Dear colleague,

An ultrasoft pseudopotential reproduces the all-electron logarithmic derivative, and its slope in energy, at each reference energy, although its wave functions need not have the all-electron norm. I shall prove this for you twice: by comparing solutions at two energies through a Wronskian, and by solving the pseudo problem with a Green function and differentiating the solution. I then set out what each route assumes and evaluate the result for a model of the silicon 3s channel.

## Conventions

I use Hartree units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, so energies are in hartree and lengths in bohr. I treat one angular momentum $l$ of a nonrelativistic electron in a spherical potential. Every wave function is a real reduced radial function, that is, $r$ times the radial part. A prime stands for $\partial/\partial r$ and a dot for $\partial/\partial\epsilon$, where $\epsilon$ is the energy. Brackets are integrals over the inside of a sphere of radius $R$,

$$\langle w_1|w_2\rangle=\int_0^R w_1(r)\,w_2(r)\,dr ,$$

so they exist whether or not $\epsilon$ is the energy of a bound state. The all-electron Hamiltonian is

$$h=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}+V(r).$$

The potential $V$ is real, independent of energy, continuous for $r>0$ and no more singular than $1/r$ at the origin. I call a function regular if it is $O(r^{l+1})$ at the origin and its derivative is $O(r^l)$. At each energy the equation $(h-\epsilon)u=0$ has one regular solution $u_\epsilon$, up to a factor. Its logarithmic derivative

$$L(\epsilon)=\frac{u_\epsilon'(R)}{u_\epsilon(R)}$$

does not depend on that factor and determines the shape of the solution outside the sphere.

For regular functions $w_1$ and $w_2$, two integrations by parts give

$$\langle w_1|hw_2\rangle-\langle hw_1|w_2\rangle=-\tfrac12\left[w_1w_2'-w_1'w_2\right]_{r=R}.\tag{1}$$

The potential terms cancel and regularity removes the boundary term at the origin, so (1) also holds with another local potential in place of $V$.

## The construction and the claim

Choose $N$ distinct reference energies $\epsilon_i$ and a core radius $r_c\le R$, and write $\psi_i$ for the all-electron solution at $\epsilon_i$. I require $\psi_i(R)\ne0$ and scale each solution to $\psi_i(R)=1$. Choose a bounded, continuous local potential $V_{\rm loc}$ that equals $V$ for $r\ge r_c$, and call the corresponding Hamiltonian $h_0$. Finally, choose twice continuously differentiable pseudo functions $\phi_i$ that equal $\psi_i$ for $r\ge r_c$ and that near the origin are $r^{l+1}$ times a smooth function of $r^2$. I put no condition on their norms.

From these ingredients define

$$\chi_i=(\epsilon_i-h_0)\phi_i,\qquad B_{ij}=\langle\phi_i|\chi_j\rangle,\qquad \beta_i=\sum_j (B^{-1})_{ji}\,\chi_j ,\tag{2}$$

where I assume that the matrix $B$ is invertible. Beyond $r_c$ the function $\phi_i$ solves the all-electron equation and $h_0=h$, so the $\chi_i$ and the projectors $\beta_i$ vanish there. The definitions give $\langle\beta_i|\phi_j\rangle=\delta_{ij}$ and $\chi_j=\sum_i\beta_iB_{ij}$. Next define

$$Q_{ij}=\langle\psi_i|\psi_j\rangle-\langle\phi_i|\phi_j\rangle,\qquad D_{ij}=B_{ij}+\epsilon_jQ_{ij},\tag{3}$$

and with them the pseudo Hamiltonian and the overlap operator,

$$H=h_0+\sum_{ij}D_{ij}|\beta_i\rangle\langle\beta_j|,\qquad S=1+\sum_{ij}Q_{ij}|\beta_i\rangle\langle\beta_j| .\tag{4}$$

The pseudo equation is $(H-\epsilon S)\tilde u=0$. I write $\tilde u_\epsilon$ for its regular solution and $\tilde L(\epsilon)$ for the logarithmic derivative of that solution at $R$. Both derivations start from three properties of this construction.

**The pseudo functions solve the pseudo equation.** Since $\langle\beta_i|\phi_j\rangle=\delta_{ij}$,

$$(H-\epsilon_jS)\phi_j=-\chi_j+\sum_i\beta_i\,(D_{ij}-\epsilon_jQ_{ij})=-\chi_j+\sum_i\beta_iB_{ij}=0.\tag{5}$$

Because $\phi_j$ and $\psi_j$ have the same value and slope at $R$, the solution $\phi_j$ has the logarithmic derivative $L(\epsilon_j)$.

**The operator $S$ restores the overlaps.** The same duality gives

$$\langle\phi_i|S|\phi_j\rangle=\langle\phi_i|\phi_j\rangle+Q_{ij}=\langle\psi_i|\psi_j\rangle .\tag{6}$$

**The matrices $Q$ and $D$ are symmetric.** For $Q$ this follows from its definition. For $D$, apply (1) to $h_0$ with the pair $\phi_i,\phi_j$, and to $h$ with the pair $\psi_i,\psi_j$. The two boundary terms are equal, so the left sides are equal too:

$$(\epsilon_j-\epsilon_i)\langle\phi_i|\phi_j\rangle-B_{ij}+B_{ji}=(\epsilon_j-\epsilon_i)\langle\psi_i|\psi_j\rangle .$$

Rearranging and using (3), you obtain

$$B_{ij}-B_{ji}=(\epsilon_i-\epsilon_j)\,Q_{ij},\qquad D_{ij}=D_{ji}.\tag{7}$$

The claim is that at each reference energy

$$-\tfrac12\,\phi_i(R)^2\,\frac{d\tilde L}{d\epsilon}\bigg|_{\epsilon_i}=\langle\phi_i|S|\phi_i\rangle=\langle\psi_i|\psi_i\rangle=-\tfrac12\,\psi_i(R)^2\,\frac{dL}{d\epsilon}\bigg|_{\epsilon_i},\tag{8}$$

and that the error of the logarithmic derivative therefore obeys

$$\Delta(\epsilon)\equiv\tilde L(\epsilon)-L(\epsilon)=O\big((\epsilon-\epsilon_i)^2\big).\tag{9}$$

Every member of (8) scales with the square of the common amplitude of $\phi_i$ and $\psi_i$, so a proof in one normalisation covers all others. From here on I scale every solution, at every energy, to the value 1 at $R$. The logarithmic derivative is then simply the radial slope at $R$.

## First derivation: a Wronskian between two energies

Suppose that near $\epsilon_i$ the regular pseudo solutions form a family $\tilde u_\epsilon$ that passes through $\phi_i$, can be scaled to 1 at $R$, and is differentiable in $\epsilon$ in the norm of the bracket. Suppose the same of the all-electron family through $\psi_i$.

I first extend (1) to $H$. The projectors lie inside the sphere, so their contribution to $\langle w_1|Hw_2\rangle-\langle Hw_1|w_2\rangle$ is

$$\sum_{jk}(D_{jk}-D_{kj})\,\langle\beta_j|w_1\rangle\langle\beta_k|w_2\rangle ,$$

which vanishes by (7). Hence (1) holds with $H$ in place of $h$. The symmetry of $Q$ likewise gives $\langle w_1|Sw_2\rangle=\langle Sw_1|w_2\rangle$.

Now take $w_1=\tilde u_\epsilon$ and $w_2=\tilde u_\eta$, the solutions at two energies $\epsilon$ and $\eta$. On the left of (1), the pseudo equation replaces $H\tilde u_\eta$ by $\eta S\tilde u_\eta$ and $H\tilde u_\epsilon$ by $\epsilon S\tilde u_\epsilon$. On the right, both functions equal 1 at $R$, so their Wronskian is the difference of their logarithmic derivatives:

$$(\eta-\epsilon)\,\langle\tilde u_\epsilon|S|\tilde u_\eta\rangle=-\tfrac12\left[\tilde L(\eta)-\tilde L(\epsilon)\right].\tag{10}$$

The same steps with $h$ in place of $H$ and 1 in place of $S$ give

$$(\eta-\epsilon)\,\langle u_\epsilon|u_\eta\rangle=-\tfrac12\left[L(\eta)-L(\epsilon)\right].\tag{11}$$

Divide both equations by $\eta-\epsilon$ and let $\eta$ tend to $\epsilon$. The brackets are continuous, so the limits exist:

$$-\tfrac12\,\frac{d\tilde L}{d\epsilon}=\langle\tilde u_\epsilon|S|\tilde u_\epsilon\rangle,\qquad -\tfrac12\,\frac{dL}{d\epsilon}=\langle u_\epsilon|u_\epsilon\rangle .\tag{12}$$

At $\epsilon=\epsilon_i$ the two solutions are $\phi_i$ and $\psi_i$, and (6) makes the two right sides equal. This proves (8).

To obtain the order of the error, return to (10) and (11) with one of the two energies fixed at $\epsilon_i$. Subtract the equations and use $\tilde L(\epsilon_i)=L(\epsilon_i)$:

$$\Delta(\epsilon)=-2(\epsilon-\epsilon_i)\left[\langle\phi_i|S|\tilde u_\epsilon\rangle-\langle\psi_i|u_\epsilon\rangle\right].\tag{13}$$

The square bracket vanishes at $\epsilon_i$ by (6). It is differentiable there, so it supplies a second factor of $\epsilon-\epsilon_i$:

$$\lim_{\epsilon\to\epsilon_i}\frac{\Delta(\epsilon)}{(\epsilon-\epsilon_i)^2}=C_i=-2\left[\langle\phi_i|S|\partial_\epsilon\tilde u_\epsilon\rangle-\langle\psi_i|\partial_\epsilon u_\epsilon\rangle\right]_{\epsilon=\epsilon_i}.\tag{14}$$

This proves (9) and gives you the coefficient of the quadratic term.

## Second derivation: solving with a Green function

This time I construct $\tilde L(\epsilon)$ explicitly and differentiate it, without using (10) to (14). I call $\epsilon$ a Dirichlet level of a Hamiltonian if a nonzero regular solution at that energy vanishes at $R$, and I take $\epsilon$ away from the Dirichlet levels of $h_0$.

**The local problem.** Let $f$ be the regular solution of $(h_0-\epsilon)f=0$ with $f(R)=1$, and put $L_0=f'(R)$. Let $y$ solve the same equation with $y(R)=0$ and $y'(R)=-1$. The equation has no first-derivative term, so $fy'-f'y$ is constant, and its value at $R$ is $-1$. With $r_<$ and $r_>$ the smaller and the larger of $r$ and $\rho$, define the symmetric kernel

$$G(r,\rho)=2\,f(r_<)\,y(r_>).\tag{15}$$

As a function of $r$, it solves the local equation on either side of $\rho$, is regular at the origin and vanishes at $R$. At $r=\rho$ it is continuous and its slope jumps by $-2$, which the kinetic operator turns into a unit delta function. Thus $G$ is the resolvent $(h_0-\epsilon)^{-1}$ for functions that vanish at $R$. Differentiating (15) at $r=R$ gives, for a source $s$,

$$(Gs)'(R)=2y'(R)\int_0^R f\,s\,d\rho=-2\langle f|s\rangle .\tag{16}$$

**The pseudo problem.** Collect the energy dependence of the projector terms in the symmetric matrix $\Lambda=D-\epsilon Q$. The pseudo equation then reads

$$(h_0-\epsilon)\tilde u=-s,\qquad s=\sum_i t_i\beta_i,\qquad t=\Lambda p,\qquad p_j=\langle\beta_j|\tilde u\rangle .$$

A regular solution with the value 1 at $R$ must have the form

$$\tilde u=f-Gs,\tag{17}$$

because the difference of the two sides is a regular solution of the local equation that vanishes at $R$. Define the vector $b_i=\langle\beta_i|f\rangle$ and the symmetric matrix $\Gamma_{ij}=\langle\beta_i|G|\beta_j\rangle$. Projecting (17) on the $\beta_i$ leaves $N$ linear equations,

$$(1+\Gamma\Lambda)\,p=b .\tag{18}$$

I assume $\det(1+\Gamma\Lambda)\ne0$. Then (18) has one solution, and inserting it in (17) gives the unique regular pseudo solution with the value 1 at $R$. By (16) its slope at $R$ is $L_0+2\langle f|s\rangle$, that is,

$$\tilde L=L_0+2\,b^{\mathsf T}Tb,\qquad T=\Lambda(1+\Gamma\Lambda)^{-1}=(1+\Lambda\Gamma)^{-1}\Lambda .\tag{19}$$

The two forms of $T$ are transposes of each other, so $T$ is symmetric, and $Tb=t$.

**The energy derivative.** A resolvent is analytic in $\epsilon$ away from its poles and satisfies $\dot G=G^2$. The difference $f_\eta-f_\epsilon$ of the local solutions at two energies vanishes at $R$, and $h_0-\eta$ turns it into $(\eta-\epsilon)f_\epsilon$. Hence $f_\eta=f_\epsilon+(\eta-\epsilon)G_\eta f_\epsilon$, which shows that $f$ is analytic too, with $\dot f=Gf$. Taking the radial slope of $\dot f$ at $R$ with (16), and differentiating the definitions of $b$, $\Gamma$ and $\Lambda$, I find

$$\dot L_0=-2\langle f|f\rangle,\qquad \dot b_i=\langle\beta_i|Gf\rangle,\qquad \dot\Gamma_{ij}=\langle G\beta_i|G\beta_j\rangle,\qquad \dot\Lambda=-Q .\tag{20}$$

The rule for differentiating an inverse matrix, together with $1-T\Gamma=(1+\Lambda\Gamma)^{-1}$, gives

$$\dot T=-(1+\Lambda\Gamma)^{-1}Q\,(1+\Gamma\Lambda)^{-1}-T\dot\Gamma T .\tag{21}$$

Between $b^{\mathsf T}$ and $b$, the first term of (21) becomes $-p^{\mathsf T}Qp$ by (18), and the second becomes $-t^{\mathsf T}\dot\Gamma t=-\langle Gs|Gs\rangle$. The two terms of the derivative of (19) that contain $\dot b$ are equal, and together they give $4\,\dot b^{\mathsf T}t=4\langle Gs|f\rangle$. The sum of all contributions is

$$\frac{d\tilde L}{d\epsilon}=-2\langle f|f\rangle+4\langle Gs|f\rangle-2\langle Gs|Gs\rangle-2\,p^{\mathsf T}Qp .$$

The first three terms form a square, which by (17) is $-2\langle\tilde u|\tilde u\rangle$. Therefore

$$-\tfrac12\,\frac{d\tilde L}{d\epsilon}=\langle\tilde u|\tilde u\rangle+p^{\mathsf T}Qp=\langle\tilde u|S|\tilde u\rangle .\tag{22}$$

You can read off the origin of the term in $Q$: it is the energy derivative of the coupling matrix $\Lambda$.

**The comparison.** At $\epsilon_i$, equation (5) and uniqueness give $\tilde u=\phi_i$. The all-electron problem is a local problem of the kind just treated, with $h$ in place of $h_0$, and the condition $\psi_i(R)\ne0$ says that $\epsilon_i$ is not one of its Dirichlet levels. The first formula of (20) therefore gives $\dot L=-2\langle\psi_i|\psi_i\rangle$ at $\epsilon_i$. With (22) and (6), this proves (8) again.

Both $L$ and $\tilde L$ are analytic near $\epsilon_i$, and their values and first derivatives agree there, so Taylor's theorem gives (9). Now take an interval that contains all the reference energies, contains no Dirichlet level of $h$ or $h_0$, and contains no zero of the determinant. On it each double zero can be divided out:

$$\Delta(\epsilon)=A(\epsilon)\prod_{i=1}^N(\epsilon-\epsilon_i)^2,\tag{23}$$

with an analytic function $A$.

## What each route assumes

**Both routes** use the construction (2) to (4), and hence an invertible $B$. They need $R\ge r_c$, so that the sphere contains the projectors and the pseudo functions have joined the all-electron ones at its surface. They need $\psi_i(R)\ne0$, so that $L$ is finite at the reference energy. Both hold $V$, $V_{\rm loc}$, $D$ and $Q$ fixed while $\epsilon$ varies, so the result describes a change of energy at a fixed potential. Both obtain the slope formula for the pseudo problem at general energy, and both call on (6) to equate it with the all-electron slope at the reference energies.

**The Wronskian route** takes the family of solutions as a premise. Continuity of that family is enough for the slope formula (12), and differentiability gives the coefficient (14). The symmetry of $D$ and $Q$ enters by cancelling the projector terms, which leaves the boundary term as the whole difference in (1). The number of projectors plays no part in that cancellation, so (10) and (12) hold for any bounded symmetric nonlocal terms in $H$ and $S$ that are confined to the sphere. This route inverts no differential operator, so it needs no condition on the Dirichlet levels of $h_0$.

**The Green-function route** uses the finite number of projectors to reduce the problem to the matrix equation (18). The symmetry of $D$ and $Q$ enters through the symmetry of $T$ and the transposition of (18), which allow the square to be completed. This route has two further premises: $\epsilon$ is not a Dirichlet level of $h_0$, and $\det(1+\Gamma\Lambda)\ne0$. To interpret the second, drop $f$ from (17), which describes a solution that vanishes at $R$; equation (18) then becomes $(1+\Gamma\Lambda)p=0$. The determinant thus vanishes precisely at the Dirichlet levels of the pseudo problem. Under these two premises the route proves that the family of solutions exists, is unique and is analytic, which supplies the premise of the first route.

**Neither route** uses $\langle\phi_i|\phi_i\rangle=\langle\psi_i|\psi_i\rangle$, and neither needs $S$ to be positive definite. In the special case that $\langle\phi_i|\phi_j\rangle=\langle\psi_i|\psi_j\rangle$ for every pair $i,j$, equations (3) and (4) give $Q=0$, $D=B$ and $S=1$.

## Two consequences

To isolate the role of $Q$, take one reference energy and keep the same $\phi_1$, but set $S=1$ and $D_{11}=B_{11}$. Equation (5) still holds, so the logarithmic derivatives still agree at $\epsilon_1$. The pseudo slope, however, is now $-2\langle\phi_1|\phi_1\rangle$, and the error is

$$\Delta(\epsilon)=2Q_{11}(\epsilon-\epsilon_1)+O\big((\epsilon-\epsilon_1)^2\big),\tag{24}$$

where $Q_{11}$ is still the norm difference defined in (3). The ultrasoft construction removes this linear term.

To turn $\Delta$ into an error of energy, let a level be fixed by prescribing the logarithmic derivative at $R$. If the all-electron level lies at $\epsilon_*$, the pseudo level solves $L(\epsilon)+\Delta(\epsilon)=L(\epsilon_*)$. With (12), its shift to first order in $\Delta$ is

$$\delta\epsilon=\frac{\Delta(\epsilon_*)}{2\langle u_{\epsilon_*}|u_{\epsilon_*}\rangle}.\tag{25}$$

By (9), the error of such a level is of second order in its distance from a reference energy.

## A model of the silicon 3s channel

I take $l=0$ and a screened Coulomb potential of the Hulthén form,

$$V(r)=-\frac{Z\lambda}{e^{\lambda r}-1},$$

with the nuclear charge $Z$ = 14 and an assumed screening constant $\lambda$ = 2.5 per bohr. All the numbers below belong to this model and are not properties of real silicon.

For negative energy put $z=e^{-\lambda r}$, $\mu=\sqrt{-2\epsilon}/\lambda$ and $\nu=\sqrt{\mu^2+2Z/\lambda}$. Splitting off the factor $z^\mu$ turns the radial equation into the hypergeometric equation. Up to constant factors, the regular solution $u$ and the solution $v$ that decays at large $r$ are

$$u=z^\mu(1-z)\,{}_2F_1(1+\mu+\nu,\,1+\mu-\nu;\,2;\,1-z),$$

$$v=z^\mu\,{}_2F_1(\mu+\nu,\,\mu-\nu;\,1+2\mu;\,z).$$

When $1+\mu-\nu=-2$, the series in $u$ ends as a quadratic and $u$ decays. This state has two nodes, at 0.139 and 0.559 bohr, so it is the 3s state. Its energy is my first reference,

$$\epsilon_1=-\frac12\left(\frac Z3-\frac{3\lambda}2\right)^2,$$

which is −0.4201 hartree, or −11.4 eV.

I define the bottom of the model's valence band by the Wigner–Seitz condition. The radial function $u/r$ has zero slope at the surface of a spherical cell, so $u'(R_s)=u(R_s)/R_s$, with an assumed cell radius $R_s$ = 3 bohr. The first root below the atomic level is $\epsilon_2$ = −0.5064 hartree, which lies 2.35 eV lower.

For the pseudopotential I take an assumed core radius of 1.5 bohr and set $R=r_c$. Inside it, the local potential is the constant $V_0=V(R)$, equal to −0.843 hartree. The pseudo functions are odd polynomials,

$$\phi_i=(1-a_i-d_i)\frac rR+a_i\frac{r^3}{R^3}+d_i\frac{r^5}{R^5}.$$

They have the value 1 at $R$. Matching the slope $L_i=L(\epsilon_i)$ and the second derivative $2(V_0-\epsilon_i)$ of $\psi_i$ fixes

$$d_i=\frac{2R^2(V_0-\epsilon_i)-3(RL_i-1)}{8},\qquad a_i=\frac{RL_i-1}{2}-2d_i .$$

With $k^2=2(\epsilon-V_0)$, the local solution is $f=\sin kr/\sin kR$, and $L_0=k\cot kR$. The projectors are odd polynomials of degree five. For such a source $s$, direct substitution confirms that

$$Gs=P-P(R)\,f,\qquad P=-\frac{2}{k^2}\left(s-\frac{s''}{k^2}+\frac{s''''}{k^4}\right),$$

which supplies everything that (19) requires.

I compare three pseudopotentials:

- **I** has the single reference $\epsilon_1$ and omits $Q$, as in (24).
- **II** is ultrasoft, with the single reference $\epsilon_1$.
- **III** is ultrasoft, with the references $\epsilon_1$ and $\epsilon_2$.

The lowest Dirichlet level of $h_0$ is $V_0+\pi^2/2R^2$ = 1.35 hartree, above both references. The determinant of $1+\Gamma\Lambda$ is 0.738 for II at $\epsilon_1$; for III it is 0.551 at $\epsilon_1$ and 0.546 at $\epsilon_2$. The premises of the second route are therefore met at the references.

The first table lets you check (8) for potential III, in atomic units and with all functions equal to 1 at $R$. The norms are integrals over the sphere. The last column is obtained separately, as a central difference of (19) with a step of 0.001 hartree.

| Reference | Norm of $\psi_i$ | Plain norm of $\phi_i$ | $Q_{ii}$ | $-\tfrac12\,d\tilde L/d\epsilon$ |
|---|---|---|---|---|
| Atomic level | 0.8340 | 1.104 | −0.270 | 0.8340 |
| Band bottom | 0.7820 | 1.024 | −0.242 | 0.7820 |

At the atomic level the plain norm of the pseudo function exceeds the all-electron norm by 32 percent. The slope nevertheless equals the value required by the all-electron norm, at both references.

The second table gives $\Delta$, in inverse bohr, at the energies $\epsilon=\epsilon_1+x(\epsilon_2-\epsilon_1)$ between the atomic level and the band bottom.

| $x$ | $\epsilon-\epsilon_1$ (eV) | I | II | III |
|---|---|---|---|---|
| 1/4 | −0.587 | 0.0113 | −3.84 × 10⁻⁵ | −5.6 × 10⁻¹⁰ |
| 1/2 | −1.17 | 0.0219 | −1.50 × 10⁻⁴ | −9.7 × 10⁻¹⁰ |
| 3/4 | −1.76 | 0.0320 | −3.29 × 10⁻⁴ | −5.3 × 10⁻¹⁰ |
| 1 | −2.35 | 0.0414 | −5.70 × 10⁻⁴ | 0 |

Doubling the distance from $x=1/4$ to $x=1/2$ multiplies the error of I by 1.94, close to the factor 2 of a linear law; its coefficient in (24) is $2Q_{11}$ = −0.540 in atomic units. The same doubling multiplies the error of II by 3.90, close to the factor 4 of a quadratic law; its coefficient from (14) is $C_1$ = −0.0847 in atomic units. Potential III has a double zero at each end of the interval, and at the three interior points its error is less than a hundredth of that of II in magnitude.

The distance $x$ from the atomic level runs along the horizontal axis of the figure, which compares the tabulated $|\Delta|$ of potentials I and II (points) with the leading terms from (24) and (14) (lines), for the same $\phi_1$ and $R$ = 1.5 bohr. On the logarithmic axes the lines have slopes 1 and 2, so you can see that the advantage of including $Q$ grows as the energy approaches the reference. Even at the band bottom the full errors fall short of these leading terms by only 11 percent for I and 9.5 percent for II.

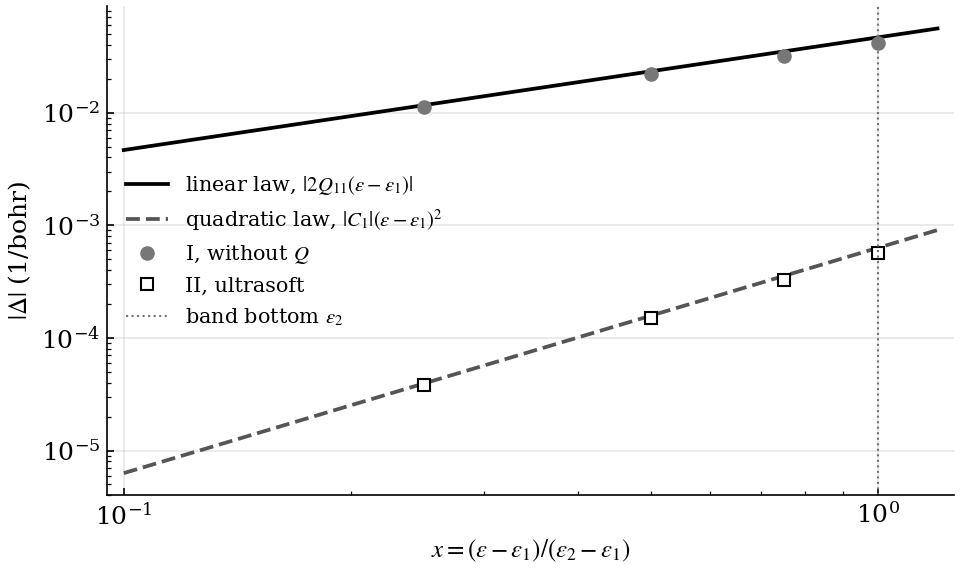

To find the band bottom that each potential predicts, I continue its solution beyond $R$, where it obeys the all-electron equation. The combination with the logarithmic derivative $\tilde L$ at $R$ is

$$\left[v'-\tilde Lv\right]_{R}\,u(r)-\left[u'-\tilde Lu\right]_{R}\,v(r),$$

and I impose the Wigner–Seitz condition on it at $R_s$. The root for potential I is displaced from $\epsilon_2$ by 293 meV. The root for potential II is displaced by −4.60 meV, and the first-order formula (25), applied to the sphere of radius $R_s$, gives −4.59 meV. With the same pseudo function and the same projector, including $Q$ thus reduces the error of the model's band bottom by more than a factor of ten. For potential III the band bottom is itself a reference energy, so (5) places both it and the atomic 3s level at their all-electron values.

With best wishes